Global-operator identities for the electron density at a nucleus

1. Premises and definitions

We use Hartree atomic units: lengths are in bohr (a₀), energies are in hartree, and ħ = 1. N electrons move about a fixed point nucleus of charge Z at the origin, with the nonrelativistic Hamiltonian

H = −½ Σ_j ∇_j² + V,   V = −Z Σ_j 1/r_j + Σ_{j<k} 1/r_jk.   (1)

The position of electron j is 𝐫_j, its distance from the nucleus is r_j, and r_jk = |𝐫_j − 𝐫_k|. The integral ∫dτ covers all positions and includes the sum over spins. For real functions ⟨A|B⟩ = ∫AB dτ, and ⟨O⟩ = ⟨Φ|OΦ⟩ is the expectation value in a function Φ with the following properties.

(a) Φ is real, normalised and antisymmetric in the electrons.

(b) Φ is continuous and has bounded first derivatives. Away from the coalescence points r_j = 0 and r_jk = 0 it is twice continuously differentiable, and near them its second derivatives grow no faster than the inverse distance.

(c) Φ and these bounds on its derivatives fall off at least exponentially when any r_j becomes large.

These premises admit both functions with cusps and smooth Gaussian functions. Φ need not be an eigenfunction. We define its mean energy and its residual by

E = ⟨H⟩,   R = (H − E)Φ,   so that ⟨Φ|R⟩ = 0.   (2)

An eigenstate is the case R = 0.

Select an electron i, write 𝐫 = 𝐫_i and r = r_i, and let X stand for all remaining variables. The quantity sought is

d = ⟨δ(𝐫_i)⟩ = ∫Φ(𝐫 = 0, X)² dX.   (3)

By antisymmetry d is the same for every i, and the electron density at the nucleus is Nd. We call (3) the direct value. It is fixed by the values of Φ on the set 𝐫 = 0. We shall express it through global operators, whose expectation values sample Φ over the whole configuration space. Keeping R throughout gives the identities for eigenstates together with their corrections for trial functions.

2. The Drachman identity

Hold X fixed and apply Green's second identity to Φ² and 1/r outside a sphere r = a. There ∇²(1/r) = 0, and the surface at infinity contributes nothing by (c). Small spheres drawn around the other cusps contribute in proportion to their area, by (b), and drop out as they shrink. On the sphere r = a the outward normal of the region points towards the origin, so

∫_{r>a} (1/r) ∇_i²Φ² d³r = −∫ [a ∂Φ²/∂r + Φ²]_{r=a} dΩ,

where dΩ is the element of solid angle of 𝐫. As a → 0 the first term on the right vanishes because the gradient is bounded, and the second tends to −4πΦ(0, X)². Integration over X gives

4πd = −∫ (1/r) ∇_i²Φ² dτ.   (4)

The Hamiltonian contains the Laplacians of all the electrons, so we supply the missing ones. For j ≠ i the factor 1/r does not depend on 𝐫_j, and ∫∇_j²Φ² d³r_j = 0 by the divergence theorem. Adding these zeros to (4) gives

4πd = −∫ (1/r) Σ_j ∇_j²Φ² dτ.   (5)

The product rule gives ∇_j²Φ² = 2Φ∇_j²Φ + 2|∇_jΦ|², and (1) and (2) give Σ_j ∇_j²Φ = −2(E − V)Φ − 2R. Therefore

Σ_j ∇_j²Φ² = −4(E − V)Φ² − 4ΦR + 2 Σ_j |∇_jΦ|².   (6)

Insert (6) in (5), and collect the terms without R in a quantity d_D defined by

4πd_D = 4⟨(E − V)/r_i⟩ − 2 Σ_j ⟨∇_jΦ|(1/r_i)|∇_jΦ⟩.   (7)

The sum runs over all electrons, including i, and each of its terms means ∫|∇_jΦ|²/r_i dτ. The integrals converge, since 1/r² and products of two inverse distances are integrable singularities in three dimensions. What remains of (5) is 4πd = 4πd_D + 4⟨Φ/r|R⟩, or

d_D − d = −(1/π)⟨Φ/r|R⟩.   (8)

For an eigenstate R = 0, and the right side of (7) equals 4π⟨δ(𝐫_i)⟩. This is the Drachman identity.

3. The Hiller–Sucher–Feinberg identity

Put u = rΦ, and let a prime denote ∂/∂r at fixed direction of 𝐫 and fixed X. With the angular momentum 𝐋 = −i𝐫 × ∇_i of the selected electron, the Laplacian is

∇_i²Φ = u″/r − L²Φ/r².

Multiplying the definition of R by r gives

−½u″ + L²u/(2r²) − ½ Σ_{j≠i} ∇_j²u + (V − E)u = rR.   (9)

We multiply (9) by u′ and integrate with the measure dr dΩ dX, noting that dτ = r² dr dΩ dX. The four terms on the left are taken in turn.

Radial kinetic energy. The integrand is −½u′u″ = −¼(u′²)′. At infinity u′ vanishes. At the origin u′ = Φ + rΦ′ tends to Φ(0, X) in every direction, because Φ′ is bounded. The term therefore equals

¼ ∫Φ(0, X)² dΩ dX = πd.

Centrifugal energy. Define

A(r) = ∫u L²u dΩ dX = r² ∫|𝐫 × ∇_iΦ|² dΩ dX.

The second form follows by partial integration on the sphere, and with (b) it shows that A = O(r⁴) at small r. Since L² is self-adjoint on the sphere and commutes with ∂/∂r, we have ∫u′L²u dΩ dX = ½A′. The term becomes

∫₀^∞ A′/(4r²) dr = [A/(4r²)]₀^∞ + ½ ∫₀^∞ A/r³ dr = ½⟨L²/r³⟩.

The bracket vanishes at both ends. The estimate A = O(r⁴) also proves that ⟨L²/r³⟩ is finite.

Kinetic energy of the other electrons. Partial integration over 𝐫_j turns −½u′∇_j²u into ½∇_ju′·∇_ju = ¼(|∇_ju|²)′. This is a total radial derivative of a function that vanishes at infinity, and also at r = 0 because ∇_ju = r∇_jΦ. The term is zero.

Potential energy. The integrand is ½(V − E)(u²)′. The rays that pass through another electron form a set of measure zero, so we may integrate by parts along each ray. The boundary term ½(V − E)u² is O(r) at the origin and vanishes at infinity. What is left is

−½ ∫V′u² dr dΩ dX = −½⟨∂V/∂r⟩.

On the right side of (9), ∫u′rR dr dΩ dX = ⟨u′/r|R⟩, with u′/r = Φ′ + Φ/r. Adding the terms gives

πd + ½⟨L²/r³⟩ − ½⟨∂V/∂r⟩ = ⟨Φ′ + Φ/r|R⟩.   (10)

If d_H is defined by

2πd_H = ⟨∂V/∂r_i − L_i²/r_i³⟩,   (11)

then (10) reads

d_H − d = −(1/π)⟨Φ′ + Φ/r|R⟩.   (12)

For an eigenstate the right side of (11) equals 2π⟨δ(𝐫_i)⟩. This is the Hiller–Sucher–Feinberg identity. It does not contain the energy. For the potential (1) the derivative is

∂V/∂r_i = Z/r_i² − Σ_{j≠i} 𝐫_i·(𝐫_i − 𝐫_j)/(r_i r_ij³),   (13)

and its inverse-square singularities are integrable.

Two consequences follow from the residual terms. First, subtracting (8) from (12) gives

d_H − d_D = −(1/π)⟨Φ′|R⟩,   (14)

so the two global values of a trial function differ unless its radial derivative is orthogonal to its residual.

Second, let Φ be a determinant whose orbitals solve the Hartree–Fock equations without restriction to a finite basis. By antisymmetry, the operators 1/r_i and ∂/∂r_i + 1/r_i in (8) and (12) may be replaced by their averages over i. These are one-electron operators, which turn Φ into a multiple of Φ plus singly substituted determinants. The first part is orthogonal to R by (2), and the second by Brillouin's theorem. Hence d_D = d_H = d: for such a function both identities return the Hartree–Fock value and add no correlation correction.

4. The error caused by a rounded cusp

The ground state of one electron is proportional to exp(−Zr), whose logarithmic slope at the nucleus is −Z. A sum of Gaussians exp(−αr²) has zero slope there. To isolate the effect of this defect, take a spherical trial function Φ ∝ y(x), with x = Zr and

y(x) = exp(−x) + ε f(x/ε),   f′(0) = 1.   (15)

Here a prime on a function of one variable denotes its derivative, ε is small and positive, and f is a fixed smooth function that decays exponentially together with its derivatives. Then y′(0) = 0, and the cusp is rounded over a distance of order ε/Z.

Define I_k = ∫₀^∞ xᵏ y² dx and K_k = ∫₀^∞ xᵏ y′² dx. The normalised function is Φ = [Z³/(4πI₂)]^(1/2) y, and its energy is E = Z²(½K₂ − I₁)/I₂. In units of the ground-state value d₀ = Z³/π, equations (3), (7) and (11) become

d/d₀ = y(0)²/(4I₂),
d_D/d₀ = (I₁E/Z² + I₀ − ½K₁)/I₂,
d_H/d₀ = I₀/(2I₂).   (16)

In the terms that contain f, substitute x = εs. This shows that the rounding changes I_k by O(ε^(k+2)) and K_k by O(ε^(k+1)). Thus I₁, I₂ and K₂ each equal 1/4 + O(ε³), and E/Z² = −1/2 + O(ε³). With

F₀ = ∫₀^∞ f ds,   F₁ = ∫₀^∞ s f′² ds,

and the partial integration ∫₀^∞ s f′ ds = −F₀, the other two integrals are

I₀ = 1/2 + 2F₀ε² + O(ε³),
K₁ = 1/4 + (2F₀ + F₁)ε² + O(ε³).

Substitution in (16) gives

d/d₀ = 1 + 2f(0)ε + O(ε²),
d_D/d₀ = 1 + (4F₀ − 2F₁)ε² + O(ε³),
d_H/d₀ = 1 + 4F₀ε² + O(ε³).   (17)

For f(s) = −exp(−s), for example, F₀ = −1 and F₁ = 1/4, and the leading relative errors are −2ε, −(9/2)ε² and −4ε².

The rounding parameter ε is varied in the figure, which shows on logarithmic axes how far the three values (16) fall below d₀ for this f, evaluated without expansion in ε and valid for any Z. At small ε the error of the direct value follows a line of slope 1, while the errors of the two global values lie close together, well below it, on lines of slope 2. The advantage of the global values shrinks as the rounding becomes wider.

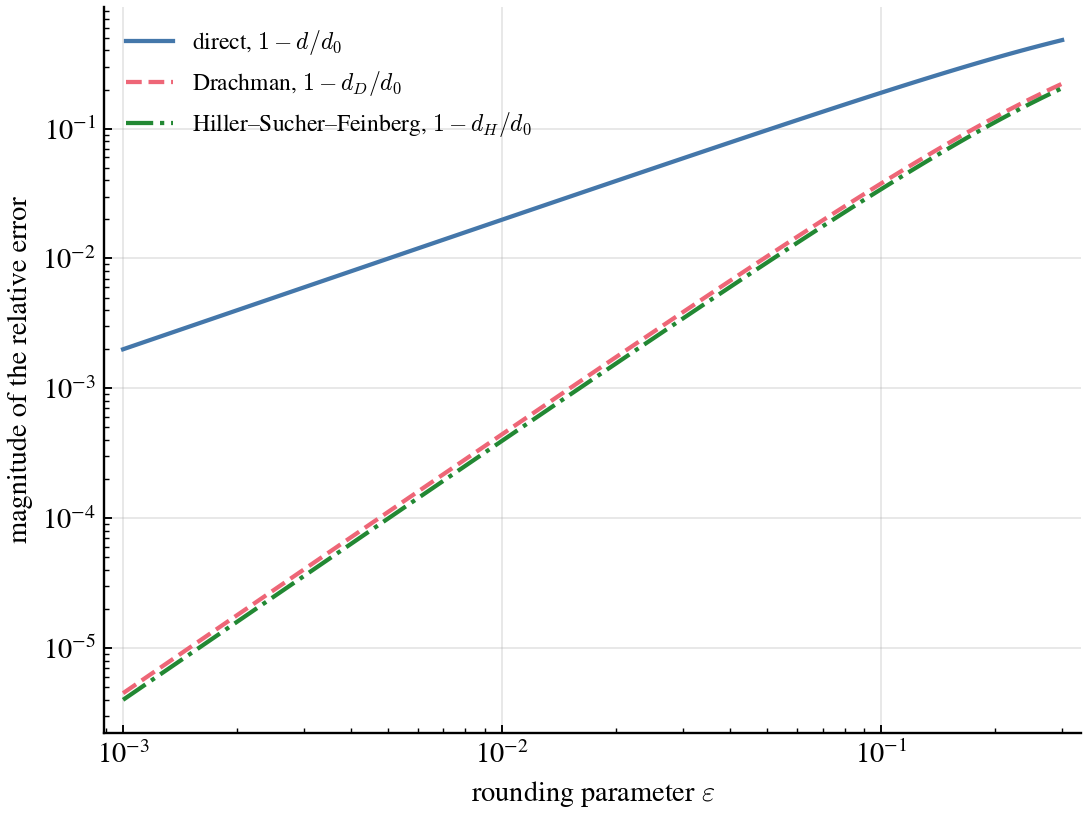

When f(0) ≠ 0, the direct value has an error of first order in the rounding distance, while the first-order error is absent from both global values. The direct value registers the full height of the defect, which is of order ε. The global values integrate it over a radial interval that is itself of order ε. The identities therefore gain one power of ε for a Gaussian expansion whose defect has the localised form (15).

5. The screened 1s² function

For two electrons take a normalised singlet spin function times

Φ = φ(r₁)φ(r₂),   φ(r) = (ζ³/π)^(1/2) exp(−ζr),   (18)

with ζ > 0, and select electron 1. The radial probability density is w(r) = 4ζ³r² exp(−2ζr). The formula ∫₀^∞ rⁿ exp(−ar) dr = n!/aⁿ⁺¹ gives ⟨1/r₁⟩ = ζ and ⟨1/r₁²⟩ = 2ζ².

The average of 1/r₁₂ over the directions of 𝐫₂ is 1/max(r₁, r₂). Averaging over electron 2 therefore replaces 1/r₁₂ by v(r₁), where

v(r) = Q(r)/r + ∫_r^∞ [w(s)/s] ds = [1 − (1 + ζr) exp(−2ζr)]/r,
Q(r) = ∫₀^r w(s) ds = 1 − (1 + 2ζr + 2ζ²r²) exp(−2ζr).   (19)

Differentiation gives v′ = −Q/r². The three repulsion integrals that we need are

⟨1/r₁₂⟩ = ∫₀^∞ wv dr = 4ζ(1/4 − 1/16 − 1/32) = 5ζ/8,
⟨1/(r₁r₁₂)⟩ = ∫₀^∞ (wv/r) dr = 4ζ²(1/2 − 1/4 − 1/16) = 3ζ²/4,
⟨∂(1/r₁₂)/∂r₁⟩ = ∫₀^∞ wv′ dr = −4ζ²(1/2 − 1/4 − 1/8 − 1/16) = −ζ²/4.   (20)

Since |∇_jΦ|² = ζ²Φ² for each electron, the total kinetic energy is ζ², and

E = ζ² − 2Zζ + 5ζ/8.   (21)

The minimum lies at ζ = Z − 5/16, where E = −ζ². For the moment we leave ζ free. The direct value is

d = φ(0)² = ζ³/π.   (22)

For the Drachman value we need

⟨V/r₁⟩ = −Z⟨1/r₁²⟩ − Z⟨1/r₁⟩⟨1/r₂⟩ + ⟨1/(r₁r₁₂)⟩ = −3Zζ² + 3ζ²/4.

Each of the two gradient integrals in (7) equals ζ²⟨1/r₁⟩ = ζ³. With (21),

4πd_D = 4Eζ + (12Z − 3)ζ² − 4ζ³ = 4ζ²(Z − 1/8).   (23)

For the Hiller–Sucher–Feinberg value, L₁²Φ = 0 because Φ does not depend on angles. Equations (11), (13) and (20) then give

2πd_H = 2Zζ² − ζ²/4 = 2ζ²(Z − 1/8).   (24)

The two global values coincide:

d_D = d_H = ζ²(Z − 1/8)/π.   (25)

Equation (14) gives the reason. For the function (18), Φ′ = −ζΦ, so ⟨Φ′|R⟩ = −ζ⟨Φ|R⟩ = 0. As this holds for every ζ, however poorly chosen, agreement between d_D and d_H does not establish that either is accurate.

6. Comparison with the eigenstate at large Z

The scaling 𝐫_j → 𝐫_j/Z turns H/Z² into a hydrogenic Hamiltonian plus the perturbation 1/(Zr₁₂). We take the nondegenerate two-electron ground state to be given by the resulting series in 1/Z, and compute d through first order.

In the unscaled variables, let H₀ be H without the repulsion. Its ground state is ψ₀ = φ(r₁)φ(r₂) with ζ = Z, its energy is E₀ = −Z², and the first-order energy is 5Z/8 by (20). The first-order function ψ₁, chosen orthogonal to ψ₀, obeys

(H₀ − E₀)ψ₁ = (5Z/8 − 1/r₁₂)ψ₀.   (26)

Since ψ₁ is invariant under a joint rotation of both electrons, its projection on φ(r₂) is spherical, and we may write

∫φ(r₂)ψ₁ d³r₂ = φ(r₁)G(x)/Z,   x = Zr₁.

The norm of ψ₀ + ψ₁ has no first-order term. Equation (3) therefore gives, for the eigenstate,

d_eig = (Z³/π)[1 + 2G(0)/Z + O(Z⁻²)].   (27)

Multiply (26) by φ(r₂) and integrate over 𝐫₂. The hydrogenic Hamiltonian of electron 2 is replaced by its eigenvalue −Z²/2, and 1/r₁₂ is replaced by v. Because φ is the hydrogenic ground state,

(−½∇² − Z/r + Z²/2)(φG) = −[1/(2r²φ)] d/dr (r²φ² dG/dr).

The projected equation is thus

[x² exp(−2x) G′]′ = 2x² exp(−2x) {[1 − (1 + x) exp(−2x)]/x − 5/8}.

Integrating from 0, with G regular there, gives

G′ = 5/8 − 3/(8x) − 3/(16x²) + [1/2 + 3/(4x) + 3/(16x²)] exp(−2x).   (28)

The constant G(0) is fixed by the orthogonality of ψ₁ and ψ₀, which reads ∫₀^∞ 4x² exp(−2x) G dx = 0. The weight is −P′, where P = (1 + 2x + 2x²) exp(−2x), so partial integration gives G(0) = −∫₀^∞ PG′ dx. With b(x) = [exp(−2x) − exp(−4x)]/x, the integrand is

PG′ = (5x²/4 + x/2 − 1/2) exp(−2x) + (x² + 5x/2 + 19/8) exp(−4x) + (3/16)b′ − (3/8)b.

The first two terms integrate to 3/16 and 25/32. The third gives −3/8, because b(0) = 2. The fourth gives −(3/8) ln 2 by Frullani's integral. Hence G(0) = −19/32 + (3/8) ln 2, and

d_eig = (Z³/π)[1 − c/Z + O(Z⁻²)],   c = 19/16 − (3/4) ln 2 = 0.6676.   (29)

With the optimal exponent ζ = Z − 5/16, the screened results (22) and (25) expand as

d = (Z³/π)[1 − 15/(16Z) + O(Z⁻²)],
d_D = d_H = (Z³/π)[1 − 3/(4Z) + O(Z⁻²)].   (30)

At large Z both lie below the eigenstate value. The leading relative errors are −0.270/Z for the direct value and −0.0824/Z for the global values. Their ratio is

(12 ln 2 − 4)/(12 ln 2 − 7) = 3.28.

For the screened function the identities thus reduce the leading error by a constant factor and leave its order in 1/Z unchanged.

7. Numerical illustration: Li⁺

For Z = 3 the optimal exponent is ζ = 2.6875 and the mean energy is E = -7.2227 hartree. The logarithmic slope of Φ at the nucleus has 0.896 times the magnitude Z of the hydrogenic cusp. The direct value (22) is d = 6.179 a₀⁻³.

The terms of the Drachman expression (23), in atomic units, are

4E⟨1/r₁⟩ = -77.644,
−4⟨V/r₁⟩ = 238.348,
−2 Σ_j ⟨∇_jΦ|(1/r₁)|∇_jΦ⟩ = -77.644.

Their sum is 4πd_D = 83.061, so d_D = 6.610 a₀⁻³.

The terms of the Hiller–Sucher–Feinberg expression (24) are

Z⟨1/r₁²⟩ = 43.336,
⟨∂(1/r₁₂)/∂r₁⟩ = -1.806,
⟨L₁²/r₁³⟩ = 0.

Their sum is 2πd_H = 41.530, so d_H = 6.610 a₀⁻³, in agreement with (25).

The series (29), truncated after its first-order term, gives 6.682 a₀⁻³. The direct value lies 7.5 % below this truncated value, and the global values lie 1.1 % below it.

By (22) and (25), the global operators raise the result obtained from the same wave function by 3ζ²/(16π) = 0.431 a₀⁻³, or 7.0 %. For the screened 1s² function of Li⁺ they give an electron density at the nucleus of 2d_D = 13.22 a₀⁻³, against the direct value 2d = 12.36 a₀⁻³.